## Notes: recovering pressure and stiffness from strained NaCl cells

I treat a compressed rock-salt NaCl cell with static energies. Tension is positive, Voigt shear strains are $\varepsilon_6=2\varepsilon_{12}$, and energies are kept through second order in strain. The unknowns are the pressure $P$ and the coefficients $B$ of Cauchy stress against symmetric linear strain, both at the compressed reference.

**Data.** The values are made up for this exercise. The cubic cell edge is set to 4.92 Å, which fixes the volume $V$, and the strain to $\delta=$ 0.02. Energy changes per cubic cell are rounded to 0.01 meV.

| Deformation | Symbol | Energy change (meV) |
|---|---|---|
| $\varepsilon_1=+\delta$ | $U_+$ | −329.74 |
| $\varepsilon_1=-\delta$ | $U_-$ | 407.65 |
| $\varepsilon_1=\delta,\ \varepsilon_2=-\delta$ | $U_t$ | 67.20 |
| $\varepsilon_6=\delta$ | $U_s$ | 4.25 |
| $\varepsilon_6=\delta$, $z$ edge times $1/(1-\delta^2/4)$ | $U_i$ | 2.41 |

**Which derivative is which?** With $F=1+\varepsilon$, the Lagrangian strain is $\eta=\varepsilon+\varepsilon^2/2$. Per reference volume,

$$w=-P\,\mathrm{tr}\,\eta+\tfrac12 C_{ijkl}\eta_{ij}\eta_{kl}.$$

Inserting $\eta$ adds $-\tfrac12P\,\mathrm{tr}\,\varepsilon^2$ to the quadratic part. The second derivatives in $\varepsilon$ are therefore

$$A_{11}=C_{11}-P,\quad A_{12}=C_{12},\quad A_{44}=C_{44}-P/2.$$

The Cauchy stress is $\sigma=F(\partial w/\partial\eta)F^T/\det F$. To first order,

$$\sigma_{ij}=-P\delta_{ij}+P\,\mathrm{tr}\,\varepsilon\,\delta_{ij}-2P\varepsilon_{ij}+C_{ijkl}\varepsilon_{kl}.$$

Reading off coefficients:

$$B_{11}=C_{11}-P=A_{11},\quad B_{12}=C_{12}+P=A_{12}+P,$$
$$B_{44}=C_{44}-P=A_{44}-P/2.$$

**Inversion.** The first four runs obey $U_\pm=V(\mp P\delta+\tfrac12A_{11}\delta^2)$, $U_t=V(A_{11}-A_{12})\delta^2$ and $U_s=\tfrac12VA_{44}\delta^2$. Hence

$$P=\frac{U_--U_+}{2V\delta},\quad A_{11}=\frac{U_++U_-}{V\delta^2},$$
$$A_{12}=A_{11}-\frac{U_t}{V\delta^2},\quad A_{44}=\frac{2U_s}{V\delta^2}.$$

I get $P=$ 24.8000 GPa, $A_{12}=$ 36.02 GPa and $A_{44}=$ 28.59 GPa.

**Errors.** Each energy is off by at most $r=$ 0.005 meV; $V$ and $\delta$ are prescribed. Summing the absolute sensitivities bounds the error of $P$ by $r/(V\delta)=$ 3.4 × 10⁻⁴ GPa. In $B_{12}$ the pressure term raises the sensitivity to $U_-$ and lowers that to $U_+$ equally, so the bound stays that of $A_{12}$.

| Coefficient | Value (GPa) | Error bound | Bound (GPa) |
|---|---|---|---|
| $B_{11}$ | 262.03 | $2r/(V\delta^2)$ | 0.0336 |
| $B_{12}$ | 60.82 | $3r/(V\delta^2)$ | 0.0504 |
| $B_{44}$ | 16.19 | $(2+\delta/2)\,r/(V\delta^2)$ | 0.0338 |

**Cross-check.** The fifth run has $\det F=1$. Its extra $\varepsilon_3\simeq\delta^2/4$ contributes $-P\delta^2/4$ to $w$, so $U_i=\tfrac12VB_{44}\delta^2$: the isochoric run yields $B_{44}$ with no pressure correction. It gives 16.21 GPa, with error bound $2r/(V\delta^2)$. The two values of $B_{44}$ differ by 0.023 GPa, less than the sum of their bounds, 0.067 GPa.

The shear strain $\varepsilon_6$ is varied in the plot of the quadratic energies $\tfrac12VA_{44}\varepsilon_6^2$, with the $z$ edge fixed, and $\tfrac12VB_{44}\varepsilon_6^2$, with the volume fixed. The reference edge of 4.92 Å and the pressure of 24.8 GPa are held, and both coefficients come from the first four runs. The upper curve passes through $U_s$ by construction, whereas $U_i$, which entered neither curve, falls on the lower one to within the resolution of the plot.

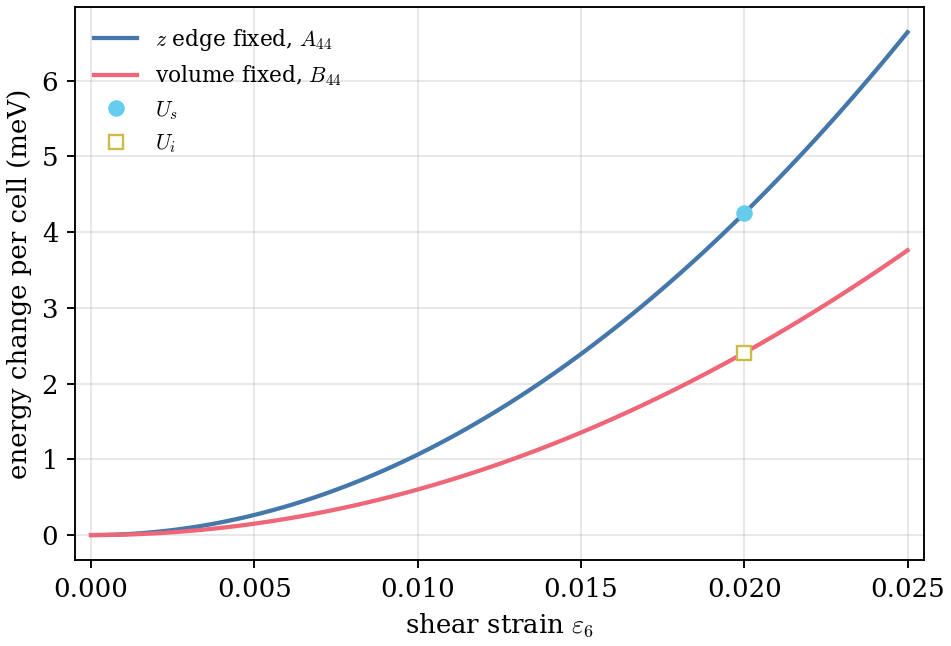

Had I taken $A_{44}$ for the stress-strain coefficient, I would have overestimated the shear stiffness by a factor of 1.77.